# Back-gating of the high-side transistor in a monolithic half-bridge

In a half-bridge whose two GaN transistors share a grounded silicon layer, the high-side transistor is back-gated while it conducts. With bus voltage $V$ and buffer capacitance per area $C_b$, its two-dimensional electron gas (2DEG) loses the density $C_bV/q$. The sheet resistance of its ungated regions is multiplied by

$$r=\frac{1}{1-C_bV/(q n_s)},\qquad 0\le V<V_0=\frac{q n_s}{C_b}.$$

The low-side transistor conducts with its source at the silicon potential and keeps its original sheet resistance.

## Bridge, model and conventions

The bus voltage is 200 V. The low-side source and the silicon layer are both connected to ground. The high-side source and the low-side drain form the switch node. The silicon layer lies on a polycrystalline AlN core, and the nitride buffer lies on the silicon.

For each transistor $j$ (H for high side, L for low side), define the source-to-silicon voltage **while that transistor conducts**:

$$U_j=\varphi_{\text{source},j}-\varphi_{\text{Si}}.$$

Here $q>0$ is the elementary charge, and $n_s$ is the 2DEG density at $U_j=0$. The model rests on these premises:

- The problem is one-dimensional, and the silicon is an equipotential.
- The buffer is an insulating linear dielectric. Its trapped and polarisation charges stay fixed.
- The displacement field above the 2DEG does not change with $U_j$.
- The 2DEG is a thin conducting sheet at source potential. The voltage drop along a conducting channel is set to zero.
- The mobility $\mu$ is constant, and both transistors have the same $n_s$ and $\mu$.

| Quantity | Value | Origin |
|---|---|---|
| AlN layer on the silicon, thickness $d_1$ | 200 nm | assumed |
| AlN relative permittivity along $c$ (growth direction) | 9.21 | compiled value, Feneberg 2013 |
| Upper nitride buffer, thickness $d_2$ | 5000 nm | assumed |
| Upper buffer, relative permittivity | 10 | assumed |
| 2DEG density $n_s$ | 8 × 10¹² cm⁻² | assumed |
| Mobility $\mu$ | 1800 cm²/(V s) | assumed |

The numerical results below therefore belong to this model stack.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

1. The buffer is a capacitor between channel and silicon, so $\Delta n_j=-C_bU_j/q$.
2. The bus voltage lies across the bridge, and the low-side transistor is the one connected to the grounded rail. Hence $U_L=V$ and $U_H=0$.
3. The densities are $n_L=n_s-C_bV/q$ and $n_H=n_s$.
4. With $R_0=1/(q\mu n_s)$, the sheet resistances are $R_L=rR_0$ and $R_H=R_0$.

**Wrong answer:** the low-side ungated regions rise to 590 Ω per square, and the high-side ones stay at 433 Ω per square.

## The symptom

Follow a closed path from the silicon up through the buffer to the low-side 2DEG, then back through the ground connection.

The density change in line 3 requires a potential rise of $V$ across the buffer, relative to the reference state. The ground connection contributes zero. The sum around the loop is therefore $V$, whereas an electrostatic field requires zero. The attempt contradicts itself for every $V\neq0$.

## The faulty line

Line 2 is faulty. It takes the voltage between the two rails for the voltage between the low-side source and the silicon. These last two are the same node.

The potentials during conduction are:

| Conducting transistor | Source potential | Silicon potential | $U_j$ |
|---|---:|---:|---:|
| High side | $V$ | 0 | $V$ |
| Low side | 0 | 0 | 0 |

Seen from the high-side source, the silicon is at $-V$. Line 1 is sound, and lines 3 and 4 follow correctly from the faulty assignment.

## Mended derivation

**Step 1: field in the buffer.** Let $z$ point from the silicon to the 2DEG, and let $\Delta$ denote the change from the state $U_H=0$. The fixed buffer charges cancel in this difference, so $\Delta D$ is the same in both layers. With absolute permittivities $\varepsilon_1$ and $\varepsilon_2$, the potential rise is

$$V=-\int_0^{d_1+d_2}\Delta E\,dz=-\Delta D\left(\frac{d_1}{\varepsilon_1}+\frac{d_2}{\varepsilon_2}\right).$$

Therefore

$$\Delta D=-C_bV,\qquad \frac1{C_b}=\frac{d_1}{\varepsilon_1}+\frac{d_2}{\varepsilon_2}.$$

The AlN core does not enter $C_b$, because the equipotential silicon fixes the lower boundary of the buffer.

**Step 2: charge in the 2DEG.** Gauss's law equates the jump of $\Delta D$ across the sheet to its charge change:

$$\Delta D_{\text{above}}-\Delta D_{\text{below}}=-q\,\Delta n_H.$$

The first term is zero by premise, and the second field is $-C_bV$. Thus $C_bV=-q\,\Delta n_H$, and

$$n_H=n_s-\frac{C_bV}{q}.$$

**Step 3: sheet resistance.** At constant mobility,

$$R_H=\frac{1}{q\mu n_H}=\frac{R_0}{1-C_bV/(q n_s)}=rR_0.$$

For the low side, $U_L=0$ gives $n_L=n_s$ and $R_L=R_0$. As $V$ approaches $V_0$ from below, $n_H$ goes to zero and $R_H$ diverges.

**Step 4: numbers.** Each volt removes 1.06 × 10¹⁰ electrons per cm². At 200 V the high-side loss is 2.12 × 10¹² cm⁻², and the resistance factor is $r=$ 1.36. The divergence lies at $V_0=$ 755 V, above the bus voltage.

The bus voltage $V$ is varied in the plot of both sheet resistances during conduction, with the buffer stack, $n_s=$ 8 × 10¹² cm⁻² and $\mu=$ 1800 cm²/(V s) held fixed. The high-side curve starts at the low-side value and climbs ever more steeply towards the divergence at $V_0$, which lies beyond the plotted range, while the low-side line stays flat.

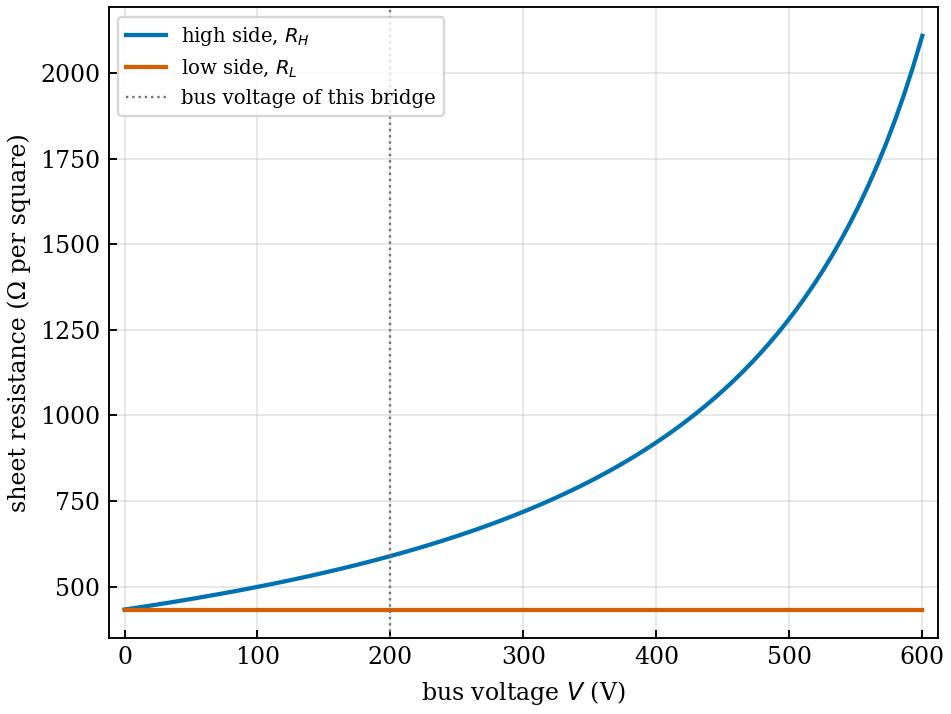

## Size of the error

| Ungated region, during conduction | Wrong attempt (Ω per square) | Mended result (Ω per square) | Error of the attempt |
|---|---:|---:|---:|
| High side | 433 | 590 | 26.5 % too low |
| Low side | 590 | 433 | 36.0 % too high |

The two percentages differ because each is referred to its own correct resistance.

The slip also changes the calculated conduction loss. Let both transistors have the same ungated geometry and carry a constant load current in turn, without dead time. The high side conducts for the fraction $D$ of each period. Relative to the loss with both sheet resistances at $R_0$, the mean ungated loss is

$$p_{\text{right}}=Dr+(1-D),\qquad p_{\text{wrong}}=D+(1-D)r.$$

Their difference is

$$p_{\text{wrong}}-p_{\text{right}}=(1-2D)(r-1).$$

For $D=$ 0.25, the correct factor is 1.09 and the attempt gives 1.27, which is 16.5 % too high. At $D=1/2$ the difference vanishes: the total loss agrees even though the two resistances are exchanged. A check of the total at that duty ratio cannot reveal the slip, while a check of each transistor's source-to-silicon voltage does.